Generalised density matrix, pairing tensor and number variance

A quasiparticle vacuum is a state annihilated by operators that mix particle creation with particle annihilation. We derive the variance of the particle number in such a state, for fermions and bosons together, and apply it to the non-condensed atoms of a potassium-39 condensate. At each line marked "Predict", work out your answer before reading on.

1. Premises and conventions

For a matrix X, X* is the entry-by-entry complex conjugate, Xᵀ the transpose and X† the Hermitian adjoint. Block matrices are written row by row, as [[upper left, upper right], [lower left, lower right]]. The sign s labels the statistics: s = +1 for bosons and s = −1 for fermions, so s² = 1.

Premise A. There is a finite number d of orthonormal single-particle modes, whose operators obey

cᵢcⱼ† − s cⱼ†cᵢ = δᵢⱼ,   cᵢcⱼ − s cⱼcᵢ = 0.   (1)

The number of particles in these modes is N = Σᵢ cᵢ†cᵢ.

Premise B. There are d quasiparticle operators bₖ that obey the same relations (1). They are connected with the particle operators by a Bogoliubov transformation, which is linear and has no constant term:

cᵢ = Σₖ (Uᵢₖ bₖ + V*ᵢₖ bₖ†),
cᵢ† = Σₖ (Vᵢₖ bₖ + U*ᵢₖ bₖ†).   (2)

Here U and V are complex d × d matrices, and the second line is the adjoint of the first.

Premise C. The system is in a normalised state |Φ⟩ with bₖ|Φ⟩ = 0 for every k. Angle brackets denote expectation values in this state.

Predict: which of the four products bb, b†b, bb† and b†b† can have a non-zero expectation value?

An annihilator on the right gives zero on |Φ⟩, and a creator on the left gives zero on ⟨Φ|. This removes three of the four. For the remaining one, (1) gives bₖbₗ† = δₖₗ + s bₗ†bₖ. For either statistics, therefore,

⟨bₖbₗ†⟩ = δₖₗ,   ⟨bₖ†bₗ⟩ = ⟨bₖbₗ⟩ = ⟨bₖ†bₗ†⟩ = 0.   (3)

2. The conditions on U and V

Collect the d operators cᵢ, followed by the d operators cᵢ†, in a column C of length 2d. Build a column B from the quasiparticle operators in the same way. Then (2) reads C = WB, with

W = [[U, V*], [V, U*]].

Predict: if the relations (1) are written as CₚCᵣ† − s Cᵣ†Cₚ = ηₚᵣ, with p and r running from 1 to 2d, what is the matrix η?

The upper left block is the unit matrix, by the first relation in (1). The off-diagonal blocks vanish, by the second relation and its adjoint. The lower right block contains cᵢ†cⱼ − s cⱼcᵢ†, which equals −s(cⱼcᵢ† − s cᵢ†cⱼ) = −s δᵢⱼ. Hence

η = [[1, 0], [0, −s]].

For fermions η is the unit matrix, and for bosons its lower half is negative. In both cases η² = 1.

By premise B the column B obeys the same relations as C. Inserting C = WB in them gives WηW† = η. Multiplying on the right by η gives W(ηW†η) = 1, so ηW†η is the inverse of W. A right inverse of a finite square matrix is also a left inverse, so ηW†ηW = 1. We thus have two forms of the condition:

WηW† = η,   W†ηW = η.   (4)

We shall need the upper left block of the first form and the upper right block of the second:

UU† − s V*Vᵀ = 1,   (5)

U†V* − s V†U* = 0.   (6)

3. The density matrix and the pairing tensor

Define the one-body density matrix ρ and the pairing tensor κ with the following order of indices:

ρᵢⱼ = ⟨cⱼ†cᵢ⟩,   κᵢⱼ = ⟨cⱼcᵢ⟩.   (7)

Predict: insert (2) in these definitions. Which products of U and V survive?

By (3), the left operator must supply a b and the right operator a b†. The right operator cᵢ supplies b† with coefficient V*ᵢₖ. The left operator supplies b with coefficient Vⱼₖ if it is cⱼ†, and with coefficient Uⱼₖ if it is cⱼ. So ρᵢⱼ = Σₖ V*ᵢₖVⱼₖ and κᵢⱼ = Σₖ V*ᵢₖUⱼₖ, or

ρ = V*Vᵀ,   κ = V*Uᵀ.   (8)

The matrix ρ is the product of V* with its own adjoint, so it is Hermitian and has no negative eigenvalues. Its trace is ⟨N⟩. Exchanging the two annihilators in (7) by means of (1) gives

κᵀ = sκ,   κ† = sκ*.   (9)

The pairing tensor is antisymmetric for fermions and symmetric for bosons. Finally, (5) becomes

UU† = 1 + sρ.   (10)

4. The generalised density matrix

All expectation values of products of two particle operators fit into one 2d × 2d matrix, the generalised density matrix Rₚᵣ = ⟨Cᵣ†Cₚ⟩. By (7), its upper blocks are ρ and κ.

Predict: what are the lower blocks, and where does the sign s appear?

The lower left block has entries ⟨cⱼ†cᵢ†⟩ = ⟨cᵢcⱼ⟩* = κ*ⱼᵢ, so it is κ† = sκ*. The lower right block has entries ⟨cⱼcᵢ†⟩ = δᵢⱼ + sρⱼᵢ, and ρⱼᵢ = ρ*ᵢⱼ because ρ is Hermitian. Therefore

R = [[ρ, κ], [sκ*, 1 + sρ*]].   (11)

For fermions this is R = [[ρ, κ], [−κ*, 1 − ρ*]].

The same matrix formed from the quasiparticle operators follows from (3): ⟨Bᵣ†Bₚ⟩ = Πₚᵣ, with Π = [[0, 0], [0, 1]]. Since C = WB,

R = WΠW†.   (12)

Predict: Π is a projector. Does R inherit this property for both statistics?

In the product of two factors R, the matrices W† and W meet in the middle. By (4) they reduce to η when an η stands between them. Using also ΠηΠ = −sΠ, we find

RηR = WΠ(W†ηW)ΠW† = W(ΠηΠ)W† = −sR.   (13)

For fermions η = 1 and −s = 1, so R² = R: the generalised density matrix is a projector. For bosons the relation is RηR = −R, and the matrix that equals its own square is −Rη.

Predict: write out the two upper blocks of (13). What do they say about ρ and κ?

The upper row of Rη is [ρ, −sκ]. Multiply it into the two columns of R, writing the lower left block of R as κ†:

ρ² − sκκ† = −sρ,
ρκ − sκ(1 + sρ*) = −sκ.

Multiply the first equation by −s and rearrange. In the second, the terms −sκ cancel and s² = 1. The results are

κκ† = ρ + sρ²,   (14)

ρκ = κρ*.   (15)

Thus κκ† = ρ − ρ² for fermions and κκ† = ρ + ρ² for bosons, while (15) has the same form for both.

5. The number variance

Since N is Hermitian, its variance Var N = ⟨N²⟩ − ⟨N⟩² is the squared norm of the vector (N − ⟨N⟩)|Φ⟩. We can therefore find it by letting N act once on the state.

Predict: how many quasiparticles can the vector N|Φ⟩ contain?

By (2) and premise C, cᵢ|Φ⟩ = Σₗ V*ᵢₗ bₗ†|Φ⟩, which holds one quasiparticle. The operator cᵢ† either removes this quasiparticle or adds a second, so the answer is zero or two. Summing over i gives

N|Φ⟩ = (Tr ρ)|Φ⟩ + Σₖₗ Mₖₗ bₖ†bₗ†|Φ⟩,   M = U†V*.   (16)

The first term is ⟨N⟩|Φ⟩, so the variance is the squared norm of the second. The transpose of M is V†U*, and (6) shows that Mᵀ = sM.

To evaluate the norm, move the annihilators to the right with (1) until they reach |Φ⟩. With all four indices running from 1 to d,

⟨bᵣbₚbₖ†bₗ†⟩ = δₚₖδᵣₗ + s δₚₗδᵣₖ.

Predict: for fermions the second term carries a minus sign. Does it cancel the first term in the variance?

It doubles it. The two terms give

Var N = Σₖₗ M*ₖₗMₖₗ + s Σₖₗ M*ₗₖMₖₗ.

Because Mₗₖ = sMₖₗ, the second sum acquires another factor s and equals the first. So Var N = 2 Tr(M†M). Now use M† = VᵀU, the cyclic property of the trace, and then (8) and (10):

Tr(M†M) = Tr(VᵀUU†V*) = Tr(UU†V*Vᵀ) = Tr[(1 + sρ)ρ].

Together with (14), this is the central result, valid under premises A to C:

Var N = 2 Tr(ρ + sρ²) = 2 Tr(κκ†).   (17)

For fermions Var N = 2 Tr(ρ − ρ²), and for bosons Var N = 2 Tr(ρ + ρ²).

Two consequences follow. First, Tr(κκ†) = Σᵢⱼ |κᵢⱼ|², so the state has a sharp particle number if and only if the pairing tensor vanishes. Second, Var N − 2⟨N⟩ = 2s Tr ρ², and Tr ρ² cannot be negative. The variance is therefore at most 2⟨N⟩ for fermions and at least 2⟨N⟩ for bosons.

6. From modes to pairs

Take fermions first. Let φ be a normalised eigenvector of ρ with eigenvalue λ. The matrix κκ† has no negative eigenvalues, so (14) requires λ(1 − λ) ≥ 0, and λ lies between 0 and 1. Eigenvalues equal to 0 or 1 contribute nothing to (17). For any other eigenvalue, define

w = √(λ(1 − λ)),   χ = κφ*/w.

Predict: what does (15) tell you about the vector χ?

It gives ρχ = κρ*φ*/w = λχ, so χ belongs to the same eigenvalue. It is orthogonal to φ, because φ†κφ* vanishes for an antisymmetric κ. From (9) and (14),

κχ* = κκ*φ/w = −κκ†φ/w = −wφ.

Antisymmetry then fixes the norm: χ†χ = χ†κφ*/w = −φ†κχ*/w = 1. Thus φ and χ form an orthonormal pair.

Suppose that a further eigenvector ψ with the same eigenvalue is orthogonal to both. Its partner is orthogonal to both as well, since φ†κψ* = −wψ†χ = 0 and χ†κψ* = wψ†φ = 0. Repeating the construction splits the whole eigenspace into pairs.

For each pair write λ = v² and 1 − λ = u², with u and v positive. Each of its two modes contributes 2u²v² to (17), so

Var N = 4 Σ u²v²,   (18)

where the sum counts each pair once.

Predict: can you obtain the factor 4 from probabilities alone?

Let |0⟩ be the state without particles. The state (u + v c₁†c₂†)|0⟩ is annihilated by b₁ = uc₁ − vc₂† and by b₂ = uc₂ + vc₁†, so it is a quasiparticle vacuum. It holds no particles with probability u² and two with probability v². Its variance is 4v² − (2v²)² = 4u²v². The factor 4 is the square of the two particles in a pair.

For bosons write λ = v² and 1 + λ = u². Each eigenmode of ρ again contributes 2u²v² to (17). A symmetric κ allows a mode to be its own partner: for d = 1, real U = u and V = v give κ = uv and Var N = 2u²v². When bosonic modes do come in pairs with equal occupation, (18) holds with u² − v² = 1 in place of u² + v² = 1.

7. The non-condensed atoms of a Bose gas

Consider bosons of mass m in one internal state, in a cube of side L with periodic boundaries. The modes are plane waves with wave vector k and kinetic energy εₖ = ħ²k²/(2m). The atoms repel through a contact interaction of strength g = 4πħ²a/m, where a > 0 is the scattering length.

We adopt the Bogoliubov model as a further premise. The operators of the mode k = 0 are replaced by the number √N₀, where N₀ = n₀L³ and n₀ is the condensate density. Terms above second order in the remaining operators are dropped. The state is the ground state of the resulting Hamiltonian, with energies measured relative to the chemical potential μ.

The condensate alone contributes (gn₀²/2 − μn₀)L³, which is stationary in n₀ when μ = gn₀. An atom with k ≠ 0 has the direct and exchange interaction energy 2gn₀ with the condensate, and subtracting μ leaves μ. The interaction also converts two condensate atoms into a pair with opposite wave vectors, and back. Apart from a constant,

H = Σₖ [(εₖ + μ)cₖ†cₖ + (μ/2)(cₖc₋ₖ + cₖ†c₋ₖ†)].   (19)

From here on, all sums exclude k = 0, so N counts the non-condensed atoms. To meet premise A we first restrict the magnitude of k by a cutoff, which we remove once the sums are formed.

Try the transformation cₖ = uₖbₖ − vₖb₋ₖ†, with real coefficients that are even in k. It preserves (1) when uₖ² − vₖ² = 1.

Predict: which condition makes the ground state of (19) a quasiparticle vacuum?

The terms in bₖb₋ₖ and their adjoints must cancel. Collecting the contributions of k and −k, and calling the coefficient of bₖ†bₖ by the name Eₖ, we obtain

μ(uₖ² + vₖ²) − 2(εₖ + μ)uₖvₖ = 0,
Eₖ = (εₖ + μ)(uₖ² + vₖ²) − 2μuₖvₖ.

Combine these with (uₖ² + vₖ²)² − (2uₖvₖ)² = 1, which is the square of the normalisation condition. The solution is

uₖ² + vₖ² = (εₖ + μ)/Eₖ,   2uₖvₖ = μ/Eₖ,   Eₖ = √(εₖ(εₖ + 2μ)).   (20)

Now H is a constant plus Σₖ Eₖbₖ†bₖ. Every Eₖ is positive, so the ground state satisfies premise C.

By (8), ρ is diagonal with entries vₖ², and κ connects k with −k through the entry −uₖvₖ. Equation (17) gives

⟨N⟩ = Σₖ vₖ²,   Var N = 2 Σₖ uₖ²vₖ² = Σₖ μ²/(2Eₖ²).   (21)

Each pair appears twice in the sum over k, so this agrees with (18).

8. The large-volume limit

Define the healing length ξ = ħ/√(2mμ) = 1/√(8πn₀a), and let x be ξ times the magnitude of k. Then εₖ = μx² and Eₖ = μx√(x² + 2), so that (20) gives

v² = ½[(x² + 1)/(x√(x² + 2)) − 1],   u²v² = 1/[4x²(x² + 2)].

To leading order as L/ξ → ∞, a sum over k becomes L³/(2π²ξ³) times the integral of the summand with weight x² dx, from 0 to ∞.

Predict: u²v² diverges as x → 0. Is the variance per unit volume finite?

It is finite, because the weight x² cancels the divergence. At large x the product x²u²v² falls as 1/x², and v² is smaller than u²v², so the cutoff can be removed from both sums. For the variance we need

∫₀^∞ 2x²u²v² dx = ½ ∫₀^∞ dx/(x² + 2) = π/(4√2).

For the mean, differentiation confirms that x²v² has the antiderivative

G(x) = [(x² − 1)√(x² + 2) − x³]/6.

This tends to zero at infinity and equals −√2/6 at x = 0, so the integral is √2/6. Multiplying both integrals by L³/(2π²ξ³), with 1/ξ³ = (8πn₀a)^(3/2), gives

⟨N⟩ = [8/(3√π)] N₀ √(n₀a³),   (22)

Var N = 2√π N₀ √(n₀a³).   (23)

Predict: does the ratio of variance to mean depend on the interaction strength?

The factor N₀√(n₀a³) cancels, leaving

Var N/⟨N⟩ = 3π/4 ≈ 2.36.   (24)

This exceeds 2, as section 5 requires for bosons. Equations (22) to (24) hold for the ground state of the uniform quadratic model (19), with a > 0, to leading order in the volume.

Compared with the integrand x²v² of the mean, the integrand 2x²u²v² of the variance is more than twice as large at every x. The plot shows both, together with the two parts into which (17) splits the second: 2x²v² from 2 Tr ρ, and 2x²v⁴ from the bosonic term 2 Tr ρ². The bosonic term dominates as x → 0 and is small beyond x = 1, so the excess of (24) over 2 comes mostly from modes with wave numbers below 1/ξ.

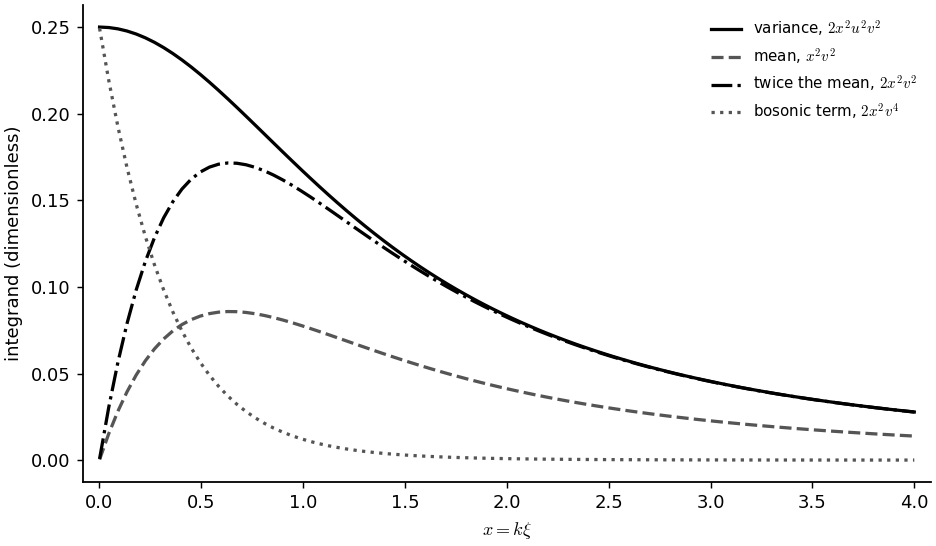

9. Numerical illustration: potassium-39

Take K-39 atoms of mass m = 38.96 amu in a cube of side L = 40 μm. Assume a scattering length a = 10 nm and a condensate density n₀ = 10¹⁴ cm⁻³. These two values are parameters of the model, and the results below are the model's.

The condensate holds N₀ = 6.40 × 10⁶ atoms, and the gas parameter is n₀a³ = 1.00 × 10⁻⁴. The chemical potential, expressed as a temperature by dividing by Boltzmann's constant, is 156 nK. The healing length is ξ = 199 nm, so L/ξ = 201.

The large-volume formula (22) gives ⟨N⟩ = 9.63 × 10⁴ non-condensed atoms, which is 1.50 per cent of N₀.

Predict: a Poisson distribution with this mean would have the standard deviation √⟨N⟩ = 310. What is the standard deviation in the quasiparticle vacuum?

By (24) it is larger by the factor √(3π/4) = 1.53. Equation (23) gives Var N = 2.27 × 10⁵, a standard deviation of 476 atoms.

The two terms of (17) show where this variance comes from. The term 2 Tr ρ = 2⟨N⟩ contributes 1.93 × 10⁵, which is the variance that a Poisson-distributed number of pairs would give at the same mean atom number. The bosonic term 2 Tr ρ² = (3π/4 − 2)⟨N⟩ adds 3.43 × 10⁴, or 15.1 per cent of the total variance of the non-condensed atom number.